**Huang conditions and the quadratic flexural branch**

Conventions. Greek indices run over x, y, z, and indices repeated in a product are summed. In the harmonic approximation the crystal energy is

E = E₀ + ½ Σ_ij Φ_αβ(i,j) u_α(i) u_β(j).

No atom feels a force at its reference position, and the force constants Φ have finite range. Write r = R(j) − R(i), and let V be the volume of the primitive cell. The stress σ is positive in tension. The square brackets are

[αβ,γλ] = −(½/V) Σ_(i in cell) Σ_j Φ_αβ(i,j) r_γ r_λ.

They are symmetric in γλ by inspection. They are symmetric in αβ because Φ_αβ(i,j) = Φ_βα(j,i) and the sum runs over both directions of every pair.

**Problem 1. Brackets as wave stiffness**

Let every atom follow the field u(R) = A cos(q·R). Find the mean energy per volume to order q².

*Solution.* Averaged over the cells at a general small q, the product cos(q·R(i)) cos(q·R(j)) becomes ½ cos(q·r). The energy density is therefore

w = (¼/V) Σ_(i in cell) Σ_j Φ_αβ(i,j) A_α A_β cos(q·r).

Expand cos(q·r) = 1 − (q·r)²/2 + … . The leading term drops out, since translational invariance gives Σ_j Φ_αβ(i,j) = 0. What remains is

w = ¼ [αβ,γλ] q_γ q_λ A_α A_β.

**Problem 2. What rotational invariance adds**

Express the same energy through the stress and the elastic coefficients of the reference state.

*Solution.* Let h_αγ = ∂u_α/∂R_γ. As q → 0 the deformation is uniform over the range of the forces, so to order q² the energy density is that of a homogeneously deformed crystal. A rotation costs no energy, so this density depends on h through the Lagrangian strain alone:

η = ½(h + hᵀ + hᵀh), W = σ_γλ η_γλ + ½ C_αγβλ η_αγ η_βλ + … .

Here C has the symmetries C_αγβλ = C_γαβλ = C_βλαγ. The stress multiplies a quadratic part of η, so the second-order energy is

W₂ = ½ (C_αγβλ + σ_γλ δ_αβ) h_αγ h_βλ.

The part of W linear in h averages to zero over the wave. In W₂ the mean of h_αγ h_βλ is ½ A_α A_β q_γ q_λ. Comparison with Problem 1 for all A and q, with the C term symmetrised in γλ, gives

[αβ,γλ] = ½ (C_αγβλ + C_αλβγ) + σ_γλ δ_αβ.

**Problem 3. The Huang conditions**

Exchange the two index pairs of the bracket and count the resulting conditions.

*Solution.* The exchange turns the elastic part into ½ (C_γαλβ + C_γβλα). By the symmetries of C this equals the original elastic part. Only the stress terms survive in the difference:

[αβ,γλ] − [γλ,αβ] = σ_γλ δ_αβ − σ_αβ δ_γλ.

For σ = 0 the brackets form a symmetric 6 × 6 array in the pairs (αβ) and (γλ). That is 6·5/2 = 15 equalities, the Huang conditions.

The right-hand side also vanishes for σ_αβ = −p δ_αβ. The 15 equalities therefore hold under hydrostatic pressure too, and satisfying them does not prove that the stress is zero.

**Problem 4. The flat monolayer**

All atoms of a free sheet lie in the plane z = 0. Replace V by the cell area, so that σ is a force per length, and let ρ be the mass per area. Find the out-of-plane acoustic branch for q along x. Assume that the out-of-plane optical modes have nonzero frequency at q = 0.

*Solution.* Reflection in the plane leaves every atom in place, so Φ_xz = Φ_yz = 0 and out-of-plane motion decouples.

Every r_z is zero, hence [γλ,zz] = 0. The energy does not depend on h_αz, hence σ_zz = 0. With α = β = z and in-plane γ, λ, the relation of Problem 3 becomes

[zz,γλ] = σ_γλ.

The bracket vanishes when the sheet is free of stress.

Several atoms per cell do not alter this coefficient. The tilt u_z = θx is a rotation to first order in θ, and it creates no force on any atom. Therefore Σ_j Φ_zz(i,j)(x_j − x_i) = 0 for each i. In a long wave the force on each atom then starts at order q². The sublattices shift against one another by an amount of order q², which changes the energy at order q⁴.

Since the force constants are real and of finite range, ω² is even and analytic in q for this branch. With σ = σ_xx and κ defined as the coefficient of q⁴,

ρω² = σq² + κq⁴ + O(q⁶).

At σ = 0 and κ > 0 the branch is quadratic, ω = √(κ/ρ) q². For σ < 0 the first two terms give ω² < 0 at 0 < q < √(−σ/κ).

**Problem 5. A sheet that can be summed by hand**

A model square lattice has spacing a and atomic mass m. Each nearest-neighbour bond carries a tension f. Along each row there is also an energy ½Γ |R(n+1) − 2R(n) + R(n−1)|², which rotations leave unchanged. Check Problem 4 for waves along x.

*Solution.* A height difference d lengthens a bond by d²/(2a) to second order and costs ½(f/a)d². A uniform stretch ε along x costs f a ε per cell of area a², so σ = f/a. For heights w(n) that depend on the x position alone, the energy per atom is

½σ [w(n+1) − w(n)]² + ½Γ [w(n+1) − 2w(n) + w(n−1)]².

The force constants Φ_zz, summed over each line of atoms at fixed x, are −σ − 4Γ at distance a and Γ at distance 2a. The bracket is

[zz,xx] = −(1/2a²) [2(−σ − 4Γ)a² + 2Γ(2a)²] = σ.

The bending constant Γ cancels. If the constants at 2a are dropped and the self term is reset to keep Σ_j Φ_zz = 0, the bracket becomes σ + 4Γ. A sheet without stress would then acquire a false linear branch.

The full dispersion relation is

mω² = 2σ(1 − cos qa) + 4Γ(1 − cos qa)².

Division by a² and expansion give

ρω² = σq² + (Γ − σ/12)a² q⁴ + O(q⁶).

This has the form found in Problem 4, with κ = (Γ − σ/12)a².

The plot below shows the full dispersion relation on logarithmic axes for σ = 0 and for σ = 0.01Γ, together with the stress-free sheet whose constants at 2a are dropped and whose self term is reset. Without stress the full branch is quadratic at small q, while the tension makes it linear below about qa = 0.1. The truncated force constants give a linear branch although σ = 0, and its long-wave frequencies lie far above both full results.

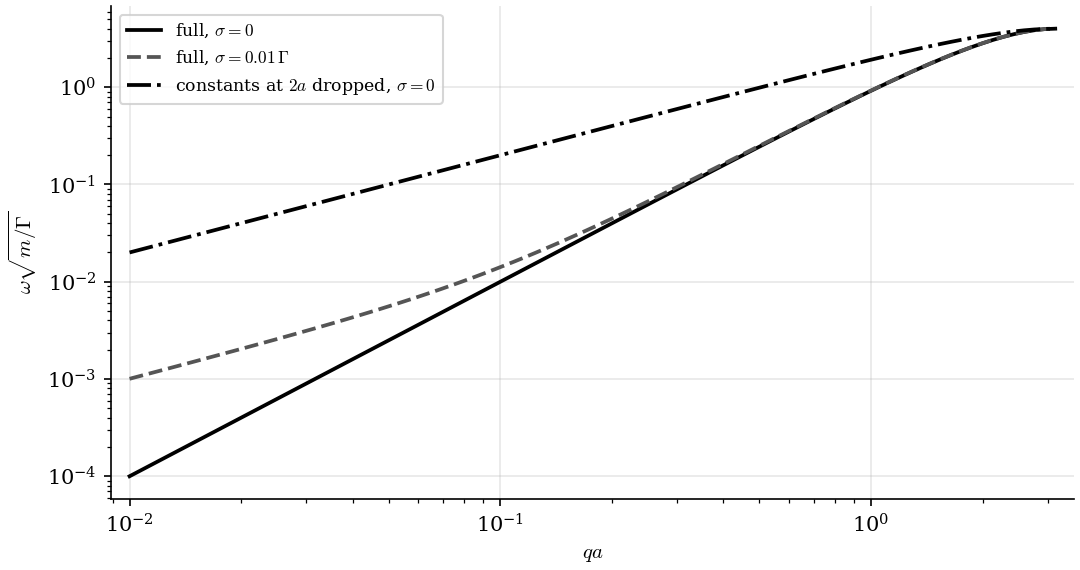

**Problem 6. Wurtzite GaN with residual stress**

A GaN supercell has its c axis along z. It is held at an in-plane lattice constant that leaves an assumed residual stress σ_xx = σ_yy = σ = 0.5 GPa, with all other components zero. Use the compiled values C₁₁ = 390 GPa and C₄₄ = 105 GPa (Oses 2018) as the elastic coefficients of the stressed cell, and leave out macroscopic electric fields.

(a) Which Huang conditions fail?
(b) What are the shear stiffnesses?
(c) How does a thin slab of this crystal bend?

*Solution.* (a) In the relation of Problem 3 the right-hand side is −σ for the pairs (xx,zz) and (yy,zz). It is zero for the other 13 combinations. Two of the 15 equalities must therefore fail, and the failure measures the stress:

[zz,xx] − [xx,zz] = σ = 0.5 GPa.

(b) The sublattices of GaN can shift during an acoustic wave. Minimising the energy over these shifts at fixed η leaves a function of η, so the argument of Problem 2 also holds for the relaxed coefficients, written ⟨αβ,γλ⟩. They contain the relaxed C, and they equal ρv² for the two shear waves considered here, with ρ now the mass per volume:

- q along x, displacement along z: ⟨zz,xx⟩ = C₄₄ + σ = 105.5 GPa.
- q along z, displacement along x: ⟨xx,zz⟩ = C₄₄ = 105 GPa.

The ratio of the two speeds is √(1 + σ/C₄₄) = 1.0024. Forcing the two coefficients to their common mean would set both to 105.25 GPa and erase this difference. For this cell the correct constraint is the relation with the stress terms kept.

(c) Let the slab have free faces normal to z, uniform elastic coefficients and an assumed thickness d = 5 nm. Write s = ∂u_z/∂x and t = ∂u_x/∂z. To second order the shear energy density is

½C₄₄(s + t)² + ½σs².

The free faces let t adjust, and the minimum lies at t = −s. The coefficient C₄₄ disappears and ½σs² remains, so the flexural branch of the slab starts as ρω² = σq². Its long-wave speed is √(σ/(C₄₄ + σ)) = 0.0688 times that of the bulk shear wave with the same q and displacement directions.

For the next term take κ at its zero-stress value from thin-plate theory. With z measured from the mid-plane, t = −s gives u_x = −z ∂u_z/∂x and a strain e = −z ∂²u_z/∂x² along x. The strain e′ along z adjusts to minimise ½C₁₁e² + C₁₃ee′ + ½C₃₃e′², which gives e′ = −C₁₃e/C₃₃. The mean of z² over the thickness is d²/12, so

κ = (d²/12)(C₁₁ − C₁₃²/C₃₃) ≤ C₁₁d²/12,

where C₃₃ > 0 by stability. In this model the slab obeys

ρω² = σq² + κq⁴.

The two terms are equal at

q* = √(σ/κ) ≥ √(12σ/C₁₁)/d = 0.0248 nm⁻¹,

which corresponds to a wavelength of at most 253 nm. Below q* the residual stress contributes more than bending, and above q* bending contributes more.

If the stress has the same size but is compressive, the slab is unstable for 0 < q < q*. The bulk stiffness ⟨zz,xx⟩ = C₄₄ − |σ| stays positive. At σ = 0 all 15 Huang conditions hold, and the slab recovers the quadratic branch ω = √(κ/ρ) q².